# The λ-Weizsäcker atom: cusp, tail and $Z^2$ term

## Conventions and claim

**The functional.** Hartree atomic units are used, with lengths in bohr, $a_0$. A fixed point nucleus of charge $Z$ binds $N=Z$ nonrelativistic, spin-unpolarised electrons, without exchange or correlation. For $\lambda>0$ the energy is

$$E[n]=c_F\int n^{5/3}d^3r+\lambda W[n]-Z\int\frac{n}{r}\,d^3r+U[n],\tag{1}$$

$$c_F=\tfrac{3}{10}(3\pi^2)^{2/3},\qquad W[n]=\frac18\int\frac{|\nabla n|^2}{n}\,d^3r,\qquad U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The three terms other than $\lambda W$ have the functional derivative

$$V=\tfrac12(3\pi^2n)^{2/3}-\frac Zr+v_H,$$

where $v_H$ is the Hartree potential of $n$. Primes on functions denote radial derivatives.

**What is taken as known.** By the theorem of Benguria, Brezis and Lieb, (1) has a unique minimiser for the neutral atom. It is positive, spherical, bounded and continuous, it vanishes at infinity, and its chemical potential $\mu=dE/dN$ is negative. Setting $\lambda=0$ gives Thomas-Fermi theory, with energy $E_{TF}$ and density $n_{TF}$.

**Three statements, three limits.** The claim is

$$\frac{n'(0)}{n(0)}=-\frac{2Z}{\lambda},\tag{2}$$

$$\lim_{r\to\infty}\frac{\ln n}{r}=-2\kappa,\qquad\kappa=\sqrt{-2\mu/\lambda},\tag{3}$$

$$E=E_{TF}+D\lambda^{1/2}Z^2+o(Z^2),\tag{4}$$

with $D$ a pure number. Statements (2) and (3) hold at each fixed $Z$. Statement (4) concerns $Z\to\infty$ at fixed $\lambda$.

## Route A: the differential equation and its boundary layer

**Where the mass comes from.** Put $n=\psi^2$. Then $|\nabla n|^2/n=4|\nabla\psi|^2$, so $\lambda W=(\lambda/2)\int|\nabla\psi|^2d^3r$. Varying $E-\mu N$ with respect to $\psi$ and dividing by 2 gives

$$-\frac\lambda2\nabla^2\psi+V\psi=\mu\psi.\tag{5}$$

This is a Schrödinger equation for a particle of mass $1/\lambda$. Its potential depends on $\psi$, and its solution is normalised to $N$.

**Why the nonlinear terms leave the cusp alone.** For spherical $\psi$, equation (5) reads

$$(r^2\psi')'=\frac2\lambda\,r^2(V-\mu)\psi.$$

Since $n$ is bounded and integrable, $V+Z/r$ is bounded. The right side is therefore $-(2Z/\lambda)\,r\psi+O(r^2)$. Integrate once. A nonzero constant of integration would make $\psi$ diverge as $1/r$, so

$$r^2\psi'=-\frac Z\lambda\,\psi(0)\,r^2+o(r^2).$$

Hence $\psi'(0)/\psi(0)=-Z/\lambda$. As $n'/n=2\psi'/\psi$, this is (2).

**Why the potential drops out of the tail.** For $y=r\psi$, equation (5) becomes

$$y''=\left(\kappa^2+\frac{2V}{\lambda}\right)y.$$

Newton's shell theorem and neutrality give

$$\frac Zr-v_H(r)=4\pi\int_r^\infty n(t)\left(\frac1r-\frac1t\right)t^2\,dt,$$

so $V\to0$. For any $0<\delta<\kappa$, the coefficient of $y$ eventually lies between $(\kappa-\delta)^2$ and $(\kappa+\delta)^2$. The comparison theorem for such equations traps the positive, square-integrable $y$ between multiples of $e^{-(\kappa+\delta)r}$ and $e^{-(\kappa-\delta)r}$. This proves (3).

**The prefactor follows from a second pass.** With $n$ decaying exponentially, both $n^{2/3}$ and the electrostatic potential decay exponentially. Thus $V$ is integrable at large $r$, and Levinson's theorem makes $y\,e^{\kappa r}$ tend to a positive constant:

$$n\sim C\,\frac{e^{-2\kappa r}}{r^2}.$$

**Subtract the Thomas-Fermi energy before approximating.** The neutral Thomas-Fermi atom has zero chemical potential and obeys

$$\tfrac12(3\pi^2n_{TF})^{2/3}=\varphi,\qquad\varphi=\frac Zr-v_H[n_{TF}]=\frac Zr\,\Phi(Z^{1/3}r),$$

where $\Phi(0)=1$ and $\Phi'(0)$ is finite. Because $U$ is quadratic, the electrostatic energies of $n$ and $n_{TF}$ differ by $-\int\varphi\,(n-n_{TF})\,d^3r+U[n-n_{TF}]$. Also $c_Fn_{TF}^{5/3}=\tfrac35\varphi\,n_{TF}$. With $s=(n/n_{TF})^{1/3}$, this gives

$$E[n]-E_{TF}=\lambda W[n]+\int\varphi\,n_{TF}\,p(s)\,d^3r+U[n-n_{TF}],\tag{6}$$

$$p(s)=\tfrac35s^5-s^3+\tfrac25=\tfrac15(1-s)^2(3s^3+6s^2+4s+2).$$

All three terms are non-negative, so the correction raises the energy.

**Why one cannot insert $n_{TF}$ into $W$.** Near the nucleus $n_{TF}\simeq(2Z/r)^{3/2}/(3\pi^2)$, and $W[n_{TF}]$ diverges as $\int r^{-3/2}dr$. The density has to be minimised afresh in a core. Its length $\ell$ and density $n_*$ follow from balancing the three energies in (5):

$$\frac{\lambda}{2\ell^2}=\frac Z\ell=\tfrac12(3\pi^2n_*)^{2/3},\qquad\ell=\frac{\lambda}{2Z},\qquad n_*=\frac{8Z^3}{3\pi^2\lambda^{3/2}}.\tag{7}$$

Write $r=\ell x$ and $n=n_*u(x)^2$, and replace $\varphi$ by $Z/r$, so that $n_{TF}=n_*x^{-3/2}$. The first two terms of (6) then share the factor

$$Zn_*\ell^2=\frac{2\lambda^{1/2}Z^2}{3\pi^2},$$

which multiplies a functional free of parameters:

$$F[u]=I+P,\qquad I=\int|\nabla u|^2d^3x,\qquad P=\int x^{-5/2}\,p\!\left(u^{2/3}x^{1/2}\right)d^3x.\tag{8}$$

**Why this functional is finite.** Its minimiser satisfies

$$u^{4/3}=\frac1x+\frac{\nabla^2u}{u},\tag{9}$$

and joins the Thomas-Fermi density through $u\sim x^{-3/4}$. For that power, $\nabla^2u/u=-3/(16x^2)$. One iteration of (9) gives

$$u^{-4/3}=x+\tfrac3{16}+\dots,\qquad u^2=x^{-3/2}\left(1-\frac{9}{32x}+\dots\right).$$

At large $x$ the integrands of $I$ and $P$ fall as $x^{-7/2}$ and $x^{-9/2}$. At the origin the strongest singularity is $x^{-5/2}$. Both integrals converge in three dimensions.

**What was dropped, counted in powers of $Z$.** Keep $\lambda$ fixed.

- Screening shifts $\varphi$ by $O(Z^{4/3})$ in the core, where $Z/\ell$ is of order $Z^2$.
- The bulk has radius of order $Z^{-1/3}$ and density of order $Z^2$, so its gradient energy is of order $Z^{5/3}$.
- The charge $q$ displaced from within $x$ grows as $n_*\ell^3x^{1/2}$, and $n_*\ell^3$ is independent of $Z$. Up to $x\sim Z^{2/3}$, its Coulomb energy $\frac12\int q^2r^{-2}dr$ is of order $Z\ln Z$.
- Restoring the displaced charge, of order $Z^{1/3}$, changes the bulk density by a fraction $Z^{-2/3}$. The last two terms of (6) are quadratic in that change, so the cost is of order $Z^{7/3}Z^{-4/3}=Z$.

Each effect on the energy is $o(Z^2)$, and the last item frees the core from the normalisation constraint. This gives (4) with

$$D=\frac{2}{3\pi^2}\,F_{\min}.\tag{10}$$

## Route B: deformations of the density and the Hellmann-Feynman theorem

**Move the electrons instead of solving for them.** Displace each spherical shell from $r$ to $r+\varepsilon\xi(r)$. The number of electrons is conserved, so no multiplier enters. To first order in $\varepsilon$, a volume element grows by the factor $1+\varepsilon\theta$, with $\theta=\xi'+2\xi/r$. The product $n\,d^3r$ is unchanged, while the logarithmic slope becomes

$$\frac{n'}{n}\;\longrightarrow\;\frac{n'/n-\varepsilon\theta'}{1+\varepsilon\xi'}.$$

Since $W=\frac18\int(n'/n)^2\,n\,d^3r$, its change is $-\frac\varepsilon4\int(n'\theta'+\xi'n'^2/n)\,d^3r$. The Thomas-Fermi kinetic energy per electron, $c_Fn^{2/3}$, changes by the fraction $-\frac23\varepsilon\theta$. Each electron is moved against the force $(Z-Q)/r^2$, where $Q(r)$ is the number of electrons inside $r$. At the minimum the changes cancel:

$$\int\left[-\frac\lambda4\left(n'\theta'+\xi'\frac{n'^2}{n}\right)-\frac23c_Fn^{5/3}\theta+n\xi\,\frac{Z-Q}{r^2}\right]d^3r=0.\tag{11}$$

**The cusp is a balance of forces.** Choose $\xi=r\chi(r/\rho)$, where $\chi$ is smooth and non-negative, equals 1 near zero, and vanishes for $r\ge\rho$. Then $\theta$ and $\xi'$ are of order 1, and $\theta'$ is of order $1/\rho$. As $\rho\to0$, the terms containing $n'\theta'$ and $Z$ are of order $\rho^2$, and the rest are $O(\rho^3)$. Two integrations by parts give

$$\int_0^\infty r^2\theta'\,dr=-2\int_0^\infty(r\xi'+2\xi)\,dr=-2\int_0^\infty\xi\,dr.$$

At order $\rho^2$, equation (11) is therefore

$$\left[2\pi\lambda\,n'(0)+4\pi Z\,n(0)\right]\int_0^\infty\xi\,dr=0.$$

The integral is positive, and (2) follows.

**The tail is fixed by the cost of removing charge.** The energy is stationary under changes that conserve $N$. Consequently $\delta E/\delta N=\mu$ wherever the charge is taken from. Take it from far away: $\delta n=-\varepsilon nf$, where $f$ rises smoothly and monotonically from 0 at $r=R$ to 1 at $r=R+1$ and stays there. Then

$$\mu\int nf\,d^3r=\frac\lambda8\int\left(f\,\frac{n'^2}{n}+2n'f'\right)d^3r+\int Vnf\,d^3r.\tag{12}$$

Suppose that $n'/n$ tends to a finite limit $-2k$. Divide (12) by $\int nf\,d^3r$ and let $R\to\infty$. The last term disappears because $V\to0$. The term $fn'^2/n$ contributes $4k^2$. For the cross term, integrate by parts:

$$\int nf'\,d^3r=-\int f\left(n'+\frac{2n}{r}\right)d^3r\simeq2k\int nf\,d^3r.$$

The term $2n'f'$ thus contributes $2(-2k)(2k)=-8k^2$, and

$$\mu=\frac\lambda8\,(4k^2-8k^2)=-\frac{\lambda k^2}{2}.$$

A normalisable density requires $k\ge0$, so $k=\kappa$, which is (3). The negative sign of $\mu$ comes from the cross term, that is, from the edge of the depleted region.

**Large $Z$ means small $\lambda$.** Substitute $n(r)=Z^2\tilde n(Z^{1/3}r)$, with $\tilde n$ normalised to 1. The three Thomas-Fermi terms of (1) scale as $Z^{7/3}$, while $W$ scales as $Z^{5/3}$. Hence

$$E=Z^{7/3}e(\eta),\qquad\eta=\lambda Z^{-2/3}.$$

Here $e(\eta)\to e(0)$ as $\eta\to0$, because $W\ge0$ and the Thomas-Fermi minimum can be approached by smooth densities of finite $W$. The minimiser is stationary, so the Hellmann-Feynman theorem gives $\partial E/\partial\lambda=W$, evaluated on the minimiser. It remains to find $W$ for small $\eta$.

**The force balance supplies the core.** The gradient, pressure and nuclear terms of (11) scale as $\lambda n/r^2$, $n^{5/3}$ and $Zn/r$. They are comparable at $r\propto\lambda/Z$ and $n\propto Z^3\lambda^{-3/2}$. Choose the constants as in (7), and put $n=n_*\nu(x)$ and $\xi=\ell\sigma(x)$. At fixed $x$ the ratio $Q/Z$ is of order $\eta^{3/2}$ and tends to zero. Equation (11) becomes

$$\int\left[-\frac12\left(\nu'\theta'+\sigma'\frac{\nu'^2}{\nu}\right)-\frac25\nu^{5/3}\theta+\frac{\nu\sigma}{x^2}\right]d^3x=0,\tag{13}$$

now with $\theta=\sigma'+2\sigma/x$. Neither this condition nor the matching condition $\nu\sim x^{-3/2}$ contains $Z$ or $\lambda$. The profile $\nu=u^2$ is therefore the same for all $Z$ and $\lambda$ in this limit. The share of $W$ from beyond a large radius $x$ falls as $x^{-1/2}$, so the core supplies the leading term:

$$W\simeq\tfrac12n_*\ell\,I=\frac{2I}{3\pi^2}\,\frac{Z^2}{\lambda^{1/2}},\qquad\frac{de}{d\eta}\simeq\frac{2I}{3\pi^2}\,\eta^{-1/2},$$

with $I=\int|\nabla u|^2d^3x$.

**The factor 2 comes from integrating.** The singularity at $\eta=0$ is integrable, and the whole interval from 0 to $\eta$ lies in the asymptotic range. Thus $e(\eta)-e(0)\simeq(4I/3\pi^2)\,\eta^{1/2}$. Multiplication by $Z^{7/3}$ gives (4) with

$$D=\frac{4I}{3\pi^2}.\tag{14}$$

To leading order the energy shift is $2\lambda W$, twice the gradient energy itself.

## The coefficient and the iron nucleus

**Why the two coefficients agree.** The minimiser of $F$ is stationary under displacements, so it satisfies (13). Now replace $u(x)$ by $\tau^{3/4}u(\tau x)$, which preserves the asymptote $x^{-3/4}$. The functional becomes $\tau^{1/2}I+\tau^{-1/2}P$. Stationarity at $\tau=1$ requires $P=I$. Hence $F_{\min}=2I$, and (10) equals (14).

**Where the number comes from.** For a Ritz estimate, take the assumed trial form

$$u^{-4/3}=x+\frac3{16}+\frac{a}{(1+x/b)^4},\qquad b=\frac{96a}{21-16a}.$$

It has the large-$x$ behaviour found from (9). The choice of $b$ enforces the scaled cusp, $u'(0)/u(0)=-\frac12$. Evaluate (8) by quadrature at three values of $a$, with assumed centre 0.85 and spacing 0.005. The minimum of the parabola through them gives $a$ = 0.853, $F$ = 17.17, $I$ = 8.59 and $u(0)^2$ = 0.94. At $x=1$ and $x=4$ this profile satisfies (9) within one per cent. Formula (10) gives $D$ = 1.16, an upper bound by the variational principle. Formula (14), evaluated on the same profile, gives $D$ = 1.16.

The Ritz profile levels off inside $r\simeq\ell$ towards $u(0)^2$ = 0.94, while the Thomas-Fermi density $x^{-3/2}$ diverges. The plot shows both as $n/n_*$ against $x=r/\ell$, with $a$ = 0.853; in these variables neither curve depends on $Z$ or $\lambda$. They merge at large $x$ with the result of one iteration of (9), $(x+3/16)^{-3/2}$, which stays finite at the nucleus but lies well above the Ritz profile in the core.

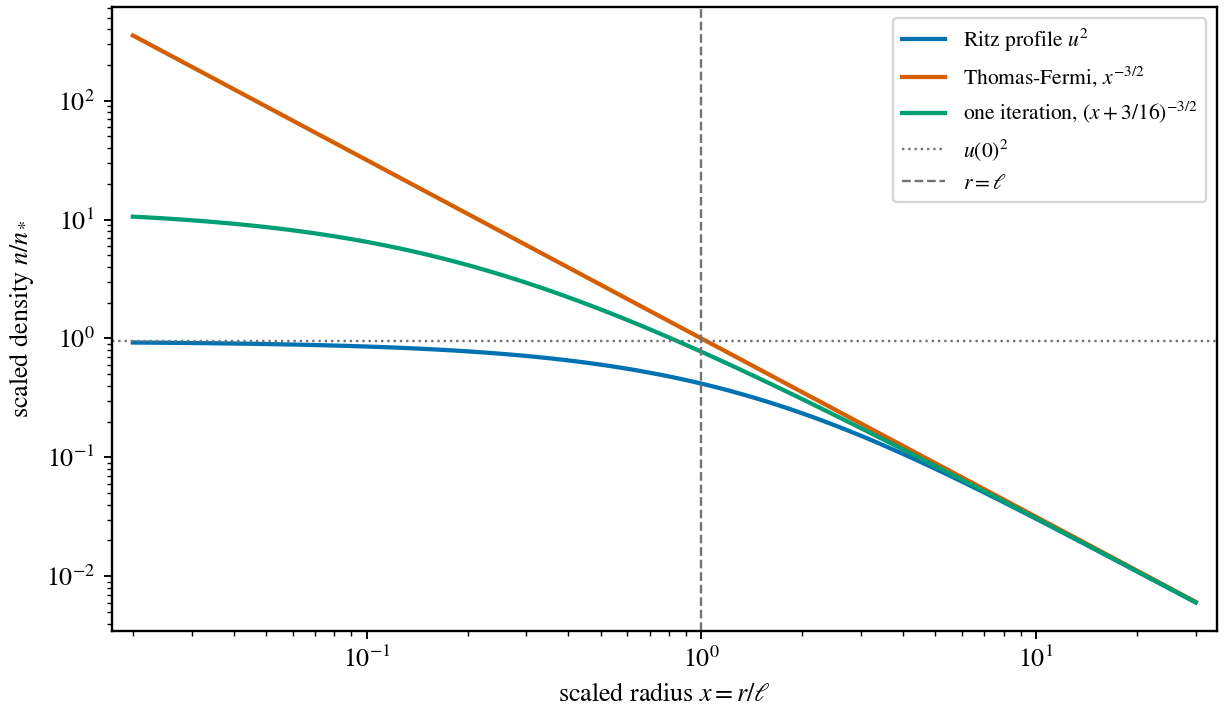

**Matching Scott's term fixes $\lambda$.** Scott's law for the nonrelativistic neutral atom with two spin states is $E=E_{TF}+\frac12Z^2+o(Z^2)$. Equating the $Z^2$ terms gives $\lambda_S=1/(4D^2)$, for which the Ritz estimate is $\lambda_S$ = 0.186.

**The same profile gives the density at the nucleus.** To leading order in $Z$,

$$n(0)\simeq n_*u(0)^2=\frac{8\,u(0)^2}{3\pi^2}\,\frac{Z^3}{\lambda^{3/2}}.\tag{15}$$

As a reference model, fill all shells of an unscreened nucleus with independent electrons. The $s$ orbital of shell $j$ holds two electrons and contributes $2Z^3/(\pi j^3)$ at the origin. The sum is $2\zeta(3)Z^3/\pi$, with $\zeta$ the Riemann zeta function, and its logarithmic slope is $-2Z$. Equation (15) reproduces this density at

$$\lambda_n=\left[\frac{4\,u(0)^2}{3\pi\,\zeta(3)}\right]^{2/3},$$

which gives $\lambda_n$ = 0.48. Equation (2) reproduces the slope at $\lambda=1$.

**Iron.** Take $Z$ = 26, with $\lambda_S$, $\lambda_n$ and the assumed value $\lambda$ = 1. The entries are results of the model. The slope holds at this finite $Z$; the last two columns are leading large-$Z$ terms evaluated there.

| $\lambda$ | $\ell$ ($a_0$) | $-n'(0)/n(0)$ ($a_0^{-1}$) | $n(0)$ ($a_0^{-3}$) | $D\lambda^{1/2}Z^2$ (hartree) |
|---|---|---|---|---|
| 0.186 | 0.00358 | 280 | 5.6 × 10⁴ | 338 |
| 0.48 | 0.0092 | 110 | 1.3 × 10⁴ | 540 |
| 1 | 0.0192 | 52 | 4500 | 784 |

Since $\lambda_S<\lambda_n<1$, no single $\lambda$ meets two of the three matching conditions. At $\lambda_S$ the density at the iron nucleus is about four times that of the reference model, and its logarithmic slope is steeper by the factor $1/\lambda_S$ = 5.38.

## What each route assumes

**Both routes** start from (1), with a point nucleus, $\lambda>0$, $N=Z$ and the stated properties of the minimiser. For (4), both assume that the scaled core density converges to a profile that joins $x^{-3/2}$. Equation (15) needs this convergence at $x=0$ as well. The numerical values rest in addition on the assumed trial form.

**Route A** uses equation (5) point by point. From it, the route derives the existence of the slope at the nucleus, the decay rate and, with neutrality, the prefactor $r^{-2}$. For the energy it uses the Thomas-Fermi solution and the identity (6). It assumes that the large-$x$ expansion of $u$ may be differentiated, and that the region outside the core contributes no more than the counted powers of $Z$.

**Route B** uses stationarity under chosen deformations and solves no differential equation for the cusp or the tail. It assumes that $n'$ has a finite limit at the nucleus and that $n'/n$ has a finite limit at infinity, and then determines both. It yields the decay rate without the prefactor. For the energy it assumes that $E$ is differentiable in $\lambda$, that (13) with its matching condition has a unique solution, and that the gradient integral converges to that of the core profile as $\eta\to0$.